# The hydrogen-like atom at its nucleus: density, cusp and leading derivative

## Premises and conventions

1. A particle of charge $-e$ and mass $m_1$ is bound to a nucleus of charge $Ze$ and mass $m_2$. Both are treated as spinless and nonrelativistic, so their relative motion obeys the Schrödinger equation with the reduced mass $\mu=m_1m_2/(m_1+m_2)$.
2. In Steps 1 to 5 the nucleus is a point. The potential energy is $V=-\kappa/r$, with $\kappa=Ze^2/(4\pi\varepsilon_0)$ in SI units.
3. A bound state has energy $E<0$ and a bounded wavefunction normalised to one.
4. We write $\psi=R(r)\,Y_{lm}(\theta,\phi)$, with $Y_{lm}$ normalised on the unit sphere, so that $\int_0^\infty R^2r^2\,dr=1$. The function $R$ is real and is chosen positive just outside the origin.

Define a length $a$, which contains both the nuclear charge and the reduced mass, and a decay constant $q>0$:

$$a=\frac{\hbar^2}{\mu\kappa},\qquad E=-\frac{\hbar^2q^2}{2\mu}.$$

The angular part of the Laplacian acts on $Y_{lm}$ as the factor $-l(l+1)/r^2$. Multiplying the Schrödinger equation by $-2\mu/\hbar^2$ therefore gives

$$R''+\frac{2}{r}R'+\left[\frac{2}{ar}-\frac{l(l+1)}{r^2}-q^2\right]R=0. \tag{1}$$

## Step 1. The leading power

> **Predict.** Insert $R\propto r^s$ into (1). Which terms are the most singular as $r\to0$, and which values of $s$ make them cancel?

The two derivative terms and the centrifugal term go as $r^{s-2}$, the Coulomb term as $r^{s-1}$ and the energy term as $r^s$. Cancellation at order $r^{s-2}$ requires

$$s(s+1)=l(l+1),$$

so $s=l$ or $s=-l-1$. The second choice is unbounded for every $l\ge0$, and premise 3 excludes it. The origin is a regular singular point of (1), so by Frobenius' theorem the larger root gives a convergent series,

$$R=c\,r^l\,(1+\gamma r+\dots),\qquad c>0.$$

## Step 2. The next coefficient

> **Predict.** The Coulomb term produces a contribution of order $r^{l-1}$. What cancels it? Can the answer depend on the energy?

The derivative and centrifugal terms, acting on $c\gamma r^{l+1}$, supply the same power. The energy term starts at $r^l$ and does not take part. Collecting the coefficients of $r^{l-1}$ and dividing by $c$ gives

$$\big[(l+1)(l+2)-l(l+1)\big]\gamma+\frac{2}{a}=0.$$

The bracket equals $2(l+1)$, so

$$R=c\,r^l\left[1-\frac{r}{(l+1)a}+\dots\right]. \tag{2}$$

This is the cusp condition. All bound states of a given $l$ share the same $\gamma$, whatever their energy.

## Step 3. The whole radial function

Equation (1) is linear and homogeneous, so it leaves $c$ free. Normalisation fixes $c$, and for that we need $R$ at all distances.

> **Predict.** Factor out $r^l$ and the decay $e^{-qr}$. What must happen to the power series that remains if $R$ is to be normalisable?

Put $\rho=2qr$, $\nu=1/(qa)$ and $R=c\,r^le^{-qr}F(\rho)$, with $F(0)=1$. Substituting in (1) and dividing by $2qc\,r^{l-1}e^{-qr}$ gives Kummer's equation,

$$\rho\frac{d^2F}{d\rho^2}+(2l+2-\rho)\frac{dF}{d\rho}+(\nu-l-1)F=0.$$

For $F=\sum_j f_j\rho^j$ with $f_0=1$, the coefficient of $\rho^j$ yields

$$f_{j+1}=\frac{j+l+1-\nu}{(j+1)(j+2l+2)}\,f_j. \tag{3}$$

If this series does not terminate, the asymptotic formula for Kummer's function gives $F$ proportional to $e^{\rho}\rho^{-l-1-\nu}$ at large $\rho$. Then $R$ grows as $e^{qr}$ times a power and cannot be normalised. The series must therefore stop at some degree $k\ge0$, which requires $\nu=k+l+1$. Calling this integer $n$, we have

$$q=\frac{1}{na},\qquad E_n=-\frac{\kappa}{2an^2},\qquad k=n-l-1.$$

With $\beta=2l+1$, the terminating series is proportional to the associated Laguerre polynomial $L_k^\beta$. We use the convention

$$L_k^\beta(0)=\frac{(k+\beta)!}{k!\,\beta!}=\frac{(n+l)!}{(n-l-1)!\,(2l+1)!}. \tag{4}$$

Since $F(0)=1$, the radial function is

$$R_{nl}=c_{nl}\,r^le^{-\rho/2}\,\frac{L_k^\beta(\rho)}{L_k^\beta(0)},\qquad \rho=\frac{2r}{na}. \tag{5}$$

> **Predict.** Both the exponential and the polynomial in (5) depend on $n$. How can their product agree with (2)?

The exponential contributes $-q$ to $\gamma$, and the polynomial contributes $2qf_1$. Taking $f_1$ from (3),

$$\gamma=-\frac{1}{na}\left[1+\frac{n-l-1}{l+1}\right]=-\frac{1}{(l+1)a}.$$

The principal quantum number cancels, as Step 2 requires.

## Step 4. Normalisation

Inserting (5) into the normalisation integral and changing the variable to $\rho$ gives

$$1=c_{nl}^2\left(\frac{na}{2}\right)^{2l+3}\frac{J}{[L_k^\beta(0)]^2},\qquad J=\int_0^\infty\rho^{\beta+1}e^{-\rho}\,[L_k^\beta(\rho)]^2\,d\rho. \tag{6}$$

For our non-negative integer $\beta$, the Laguerre polynomials obey the orthogonality relation

$$\int_0^\infty\rho^{\beta}e^{-\rho}L_k^\beta L_j^\beta\,d\rho=\frac{(k+\beta)!}{k!}\,\delta_{kj}$$

and, with $L_{-1}^\beta=0$, the three-term recurrence

$$\rho L_k^\beta=(2k+\beta+1)L_k^\beta-(k+1)L_{k+1}^\beta-(k+\beta)L_{k-1}^\beta.$$

> **Predict.** The integral $J$ has one more power of $\rho$ than the orthogonality relation. If the recurrence absorbs that power, how many of its three terms survive?

One survives, because $L_{k+1}^\beta$ and $L_{k-1}^\beta$ are orthogonal to the remaining factor $L_k^\beta$. With $2k+\beta+1=2n$ and $k+\beta=n+l$,

$$J=2n\,\frac{(n+l)!}{(n-l-1)!}.$$

Put this and (4) into (6). One of the two factors $(n+l)!/(n-l-1)!$ in $[L_k^\beta(0)]^2$ cancels against $J$, leaving

$$\boxed{c_{nl}^2=\left(\frac{2}{na}\right)^{2l+3}\frac{(n+l)!}{2n\,(n-l-1)!\,[(2l+1)!]^2}} \tag{7}$$

By (2), the radial derivatives of order below $l$ vanish at the origin, and the leading one is $R_{nl}^{(l)}(0)=l!\,c_{nl}$.

## Step 5. The s and p states

> **Predict.** Which states have a nonzero density at the nucleus? How does that density scale with $n$ and $a$?

The factor $r^l$ makes the density vanish at the origin for $l\ge1$. For $l=0$ the ratio of factorials in (7) is $n!/(n-1)!=n$, so $c_{n0}^2=4/(n^3a^3)$. Multiplying by $|Y_{00}|^2=1/(4\pi)$ gives

$$\boxed{|\psi_{n00}(0)|^2=\frac{1}{\pi a^3n^3}} \tag{8}$$

Squaring (2) gives the density nearby:

$$|\psi_{n00}(r)|^2=|\psi_{n00}(0)|^2\left[1-\frac{2r}{a}+\dots\right].$$

Along the $z$ axis $r=|z|$. The slope of the density thus jumps from $+2/a$ to $-2/a$, in units of the central density, as $z$ increases through zero. This sharp peak is the cusp.

> **Predict.** For $l=1$, equation (2) gives $R'_{n1}(0)=c_{n1}$. Reduce (7) to a rational function of $n$.

Now $n\ge2$, the ratio of factorials is $(n+1)!/(n-2)!=n(n^2-1)$, and $(3!)^2=36$. Hence

$$\boxed{|R'_{n1}(0)|^2=\frac{32}{n^5a^5}\,\frac{n^2-1}{72}=\frac{4(n^2-1)}{9\,n^5a^5}} \tag{9}$$

For $n=2$ this is $1/(24a^5)$.

## Step 6. A nucleus of finite size

Replace premise 2 by a uniformly charged sphere of radius $b<a$, and define the level shift to first order in the resulting change $\delta V$ of the potential energy. The mean square charge radius of the sphere is

$$r_c^2=\frac{3}{b^3}\int_0^b r^4\,dr=\frac35\,b^2.$$

> **Predict.** Does spreading out the nuclear charge raise or lower the levels? Which responds more, $2s$ or $2p$?

By Gauss's law the potential energy outside the sphere is unchanged, and inside it has the slope $\kappa r/b^3$. Integrating inward from the value $-\kappa/b$ at the surface gives $-\kappa(3b^2-r^2)/(2b^3)$. For $r<b$, therefore,

$$\delta V=\kappa\left[\frac1r-\frac{3b^2-r^2}{2b^3}\right]=\frac{\kappa\,(b-r)^2(2b+r)}{2b^3r}\ge0.$$

The levels rise. Because $\delta V$ is spherically symmetric, it does not couple different $l$ or $m$, so it is diagonal among the states $\psi_{nlm}$ of one shell. The first-order shift is then

$$\Delta E_{nl}=\int_0^b\delta V\,R_{nl}^2\,r^2\,dr. \tag{10}$$

Each power $r^j$ in the expansion of $R_{nl}^2$ brings in a moment

$$M_j=\int_0^b\delta V\,r^{j+2}\,dr=\kappa b^{j+2}\left[\frac{1}{j+2}-\frac{3}{2(j+3)}+\frac{1}{2(j+5)}\right]=\frac{3\kappa b^{j+2}}{(j+2)(j+3)(j+5)}.$$

The first three are $M_0=\kappa b^2/10$, $M_1=\kappa b^3/24$ and $M_2=3\kappa b^4/140$.

For an s state, (2) gives $\Delta E_{n0}=c_{n0}^2\,(M_0-2M_1/a+\dots)$. With $c_{n0}^2=4\pi|\psi_{n00}(0)|^2$ and $M_0=\kappa r_c^2/6$, this becomes

$$\Delta E_{n0}=\frac{2\pi}{3}\,\kappa r_c^2\,|\psi_{n00}(0)|^2\left[1-\frac{5b}{6a}+\dots\right]. \tag{11}$$

The central density sets the leading term of the first-order shift, and the cusp sets its next term in $b/a$. For a p state the leading term is $|R'_{n1}(0)|^2M_2$. Writing $D_{2s}$ and $D_{2p}$ for the leading terms at $n=2$, equations (8) and (9) give

$$D_{2s}=\frac{\kappa r_c^2}{12a^3}=\frac{\kappa b^2}{20a^3},\qquad D_{2p}=\frac{M_2}{24a^5}=\frac{1}{56}\left(\frac ba\right)^2D_{2s}. \tag{12}$$

> **Predict.** Can the two terms shown in (11) be turned into bounds on the first-order $2s$ shift?

With $x=r/a$, equations (3) and (5) give $R_{20}^2=c_{20}^2\,(1-x/2)^2e^{-x}$. Inside the nucleus $0\le x<1$, and there both $(1-x/2)^2$ and $e^{-x}$ lie between $1-x$ and $1$. Their product is thus at most $1$ and at least $(1-x)^2\ge1-2x$. Since $\delta V\ge0$, these inequalities carry over to the integral (10):

$$D_{2s}\left(1-\frac{5b}{6a}\right)\le\Delta E_{20}\le D_{2s}. \tag{13}$$

The ratio $\Delta E_{20}/D_{2s}$, computed from (10) with the full $2s$ function, depends only on $b/a$ and is plotted together with the two bounds in (13). For a small nucleus it leaves the upper bound along the lower one, whose slope $-5/6$ is set by the cusp. As $b/a$ grows, the higher powers of $r$ in $R_{20}^2$ lift the first-order shift above that line, and it stays between the bounds throughout.

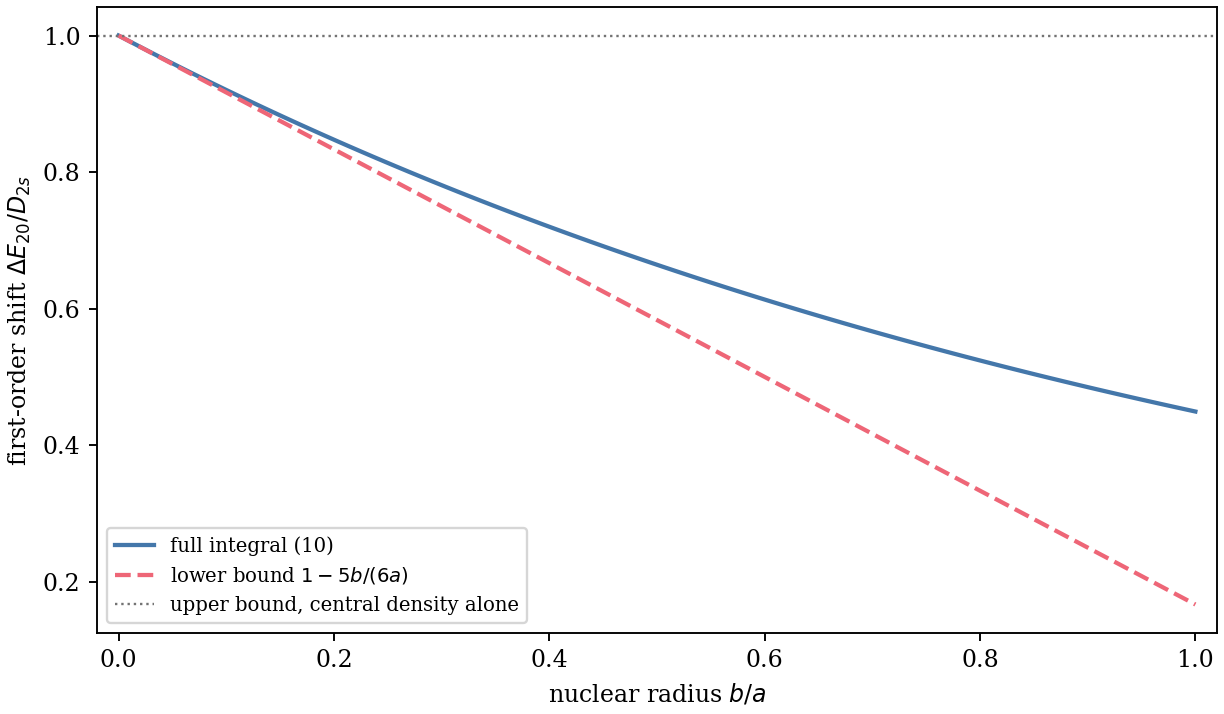

## Numerical illustration: the 2s level of muonic hydrogen

Model muonic hydrogen by $Z=1$, a nucleus with the proton mass, an assumed muon mass of 207 electron masses, and a uniform nuclear charge with an assumed root-mean-square radius $r_c$ of 0.84 fm. The numbers below belong to this model.

> **Predict.** At fixed $r_c$, by what power of the reduced mass does $D_{2s}$ grow when a muon takes the place of an electron?

Since $a\propto1/\mu$, both the central density (8) and $D_{2s}$ grow as $\mu^3$. The reduced mass is 186.0 electron masses. This is 186.1 times the value for an electron bound to the same nucleus, so the factor is 6.4 × 10⁶.

The length $a$ is 284 fm and the sphere radius $b=\sqrt{5/3}\,r_c$ is 1.08 fm. Their ratio $b/a$ is 0.00381, which meets the premise $b<a$. By (8), the $2s$ density at the origin for a point nucleus is 1.73 × 10⁻⁹ fm$^{-3}$.

Equation (12) then gives a leading $2s$ shift $D_{2s}$ of 3.678 meV. The cusp term $5b/(6a)$ is 0.32 percent, so by (13) the first-order shift lies between 3.667 meV and 3.678 meV. The leading $2p$ shift is 9.5 × 10⁻⁷ meV, a fraction 2.6 × 10⁻⁷ of $D_{2s}$.

For a point nucleus the two levels share the energy $E_2$. To first order in $\delta V$, the finite size of the nucleus in this model lifts $2s$ above $2p$ by 3.7 meV.